**Working notes: a smooth, norm-conserving potential from a multiplicative cutoff function, applied to carbon 2p in graphite**

I use Hartree atomic units: lengths in bohr, energies in hartree. With u(r) = r R(r), the radial equation at angular momentum l is

−u''/2 + [l(l+1)/(2r²) + V(r)] u = ε u.

A prime means d/dr. I start from a potential V₁ whose regular solution u₁ at energy ε has no node for r > 0. I then replace u₁ by

u = g u₁ (1 + d f), with f(r) = 100^(−sinh²(r/s)/sinh²1).

Here g > 0 and d are constants and s is a length. The function f equals 1 at r = 0, falls monotonically, and equals 1/100 at r = s.

**Problem 1. Which potential has u as its solution at the same ε?**

Solution. Where u has no node, I can solve the radial equation for the potential:

V = ε − l(l+1)/(2r²) + u''/(2u).

The constant g cancels in u''/u. The product rule gives

u''/u = u₁''/u₁ + 2 (u₁'/u₁) d f'/(1 + d f) + d f''/(1 + d f).

Half of the first term, together with ε − l(l+1)/(2r²), is V₁. Hence

V = V₁ + (u₁'/u₁) d f'/(1 + d f) + d f''/(2(1 + d f)).

The premise is 1 + d f > 0 for all r. Since 0 < f ≤ 1 and f(0) = 1, this is the same as d > −1.

**Problem 2. Let V₁ be even in r and analytic near r = 0. Is V even too, and what is its value at the origin?**

Solution. I write u₁ = r^(l+1) w(r). The radial equation becomes

w'' + 2(l+1) w'/r + 2(ε − V₁) w = 0.

For w = Σ cₖ rᵏ, the term linking cₖ to lower coefficients is k(k+2l+1) cₖ. An even V₁ links it to cₖ₋₂, cₖ₋₄ and so on, and c₁ = 0. All odd coefficients therefore vanish, w is even, and

u₁'/u₁ = (l+1)/r + (odd powers of r, starting at r).

The function f is even, so f' is odd and f'' is even. Both added terms in V are then even, and so is V.

At small r, f' = f''(0) r + O(r³). The first added term tends to (l+1) d f''(0)/(1+d), the second to d f''(0)/(2(1+d)). Their sum is

V(0) − V₁(0) = (2l+3) d f''(0)/(2(1+d)).

Expanding the exponent with sinh²(r/s) = r²/s² + O(r⁴) gives

f''(0) = −2 ln(100)/(s sinh 1)².

For d > 0 the potential is lowered at the origin; for −1 < d < 0 it is raised.

**Problem 3. How do the tail and the norm fix g and d?**

Solution. Let u_ref be the normalised reference function at ε, and let u₁ be scaled so that u_ref/u₁ tends to a constant at large r. Because f vanishes there, matching the tail makes g that constant. Normalising u then requires

A + 2B d + C d² = 1/g²,

with A = ∫u₁² dr, B = ∫u₁² f dr, C = ∫u₁² f² dr, all from 0 to ∞.

Since f < 1 for r > 0, I have B > C > 0. The parabola in d has its minimum at −B/C < −1, so at most one root lies above −1. That root is

d = [−B + √(B² + C(1/g² − A))]/C.

It exceeds −1 exactly when the left side at d = −1 is below 1/g², that is, when ∫u₁²(1 − f)² dr < 1/g². The other root is below −1 and would give u a node.

If u and u_ref agree beyond a radius R, equal total norms imply equal norms inside R. This is norm conservation.

**Problem 4. Find a closed, even V₁ for a hydrogenic 2p reference state with effective charge Z.**

Solution. The reference potential is −Z/r, with ε = −Z²/8 and

u_ref = √(Z⁵/24) r² e^(−Zr/2).

I replace r in the exponent by an even function that approaches r:

h(r) = r erf(r/b) + (b/√π) e^(−r²/b²), with h' = erf(r/b).

Then u₁ = r² e^(−Zh/2) and u₁'/u₁ = 2/r − (Z/2) erf(r/b). I insert u₁''/u₁ = (u₁'/u₁)² + (u₁'/u₁)' into the inversion formula with l = 1. The 1/r² terms cancel and leave

V₁ = −Z erf(r/b)/r − (Z²/8)[1 − erf²(r/b)] − Z e^(−r²/b²)/(2b√π).

This is even, analytic at r = 0, and tends to −Z/r. Its value at the origin is

V₁(0) = −5Z/(2b√π) − Z²/8.

The tails give g = √(Z⁵/24). Since h' < 1 and h − r → 0 at large r, h > r everywhere. So u₁ lies below r² e^(−Zr/2) for r > 0, and A < 1/g². The root of Problem 3 is therefore positive: the second step adds norm near the nucleus and lowers the potential at the origin.

**Problem 5. Build the potential for a model of the carbon 2p state, with a cutoff that fits the graphite bond.**

Solution. I take each graphite layer as a flat honeycomb, so nearest neighbours are a/√3 apart. The compiled lattice constant is a = 2.461 Å (Wikipedia). Half a bond is

R = a/(2√3) = 1.343 bohr.

I ask that f(R) = τ with τ = 10⁻⁶. Taking the logarithm of f gives

s = R / arsinh[sinh 1 · √(log₁₀(1/τ)/2)] = 0.9199 bohr.

For the 2p state I use the model of Problem 4 with an assumed effective charge Z = 3.2 and an assumed smoothing length b = 0.4 bohr. The potentials below belong to this model.

The integrals and constants are:

- A = 0.071349, B = 0.001807, C = 5.975 × 10⁻⁴
- 1/g² = 24/Z⁵ = 0.071526, so g = 3.739
- d = 0.04844; the rejected root is −6.096

For l = 1 the shift at the origin is

V(0) − V₁(0) = 5 d f''(0)/(2(1+d)) = −0.9102 hartree,

with f''(0) = −7.881 bohr⁻². Adding V₁(0) = −12.56 hartree gives V(0) = −13.47 hartree.

The potentials in hartree at three radii are:

| r | V₁ | V | −Z/r |
|---|---|---|---|
| 0 | −12.56 | −13.47 | −∞ |
| s | −3.489 | −3.458 | −3.479 |
| R | −2.384 | −2.384 | −2.384 |

At R the first step leaves V₁ + Z/R = −2.9 × 10⁻⁵ hartree, and the second step adds V − V₁ = 2.6 × 10⁻⁵ hartree.

The product of −r and the potential, which is the constant Z for the reference −Z/r, is plotted against r for V₁ and for the finished V, with Z = 3.2, b = 0.4 bohr, s = 0.9199 bohr and d = 0.04844. Both curves rise from zero at the nucleus, where the potentials are finite, overshoot Z and settle on it before R. Close to the nucleus the curve for V lies above that for V₁, because the second step deepens the potential there.

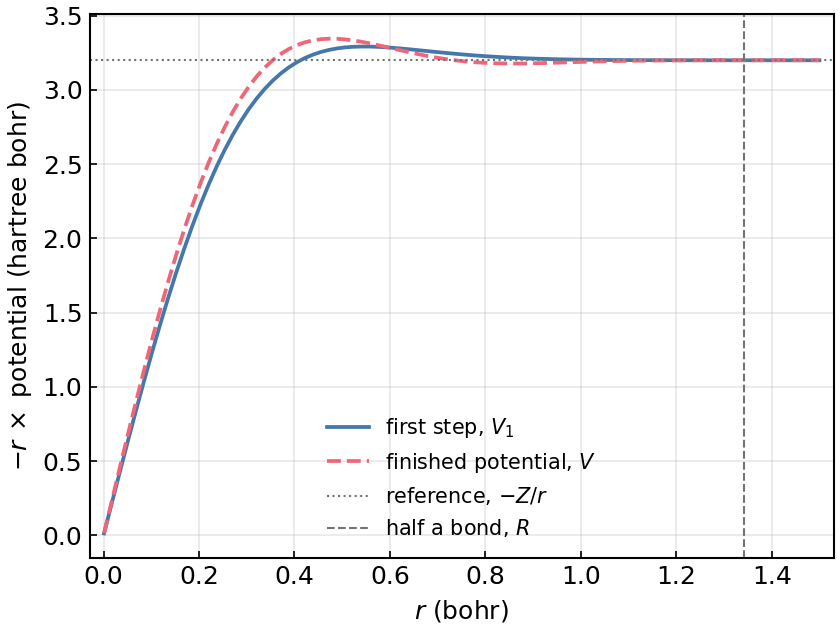

Check of the norm. The charge of u inside R is 0.42880, and that of u_ref is 0.42880. They agree to within one part in a million.

Check of the energy. I diagonalise the l = 1 radial Hamiltonian with the finished V, using even combinations of sinc functions centred at ±rᵢ, where rᵢ = iΔ, i = 1 … 50 and Δ = 0.16 bohr. Leaving out the function at r = 0 enforces u(0) = 0. With the potential taken at the grid points, the matrix elements are

Hᵢⱼ = (−1)^(i+j) [1/(i−j)² + 1/(i+j)²]/Δ² for i ≠ j,

Hᵢᵢ = [π²/6 + 1/(4i²)]/Δ² + 1/rᵢ² + V(rᵢ).

The lowest eigenvalue is −1.2800 hartree, against −Z²/8 = −1.2800 hartree. The finished potential thus reproduces the reference level and the reference norm inside half a bond, and it is smooth and finite at the nucleus.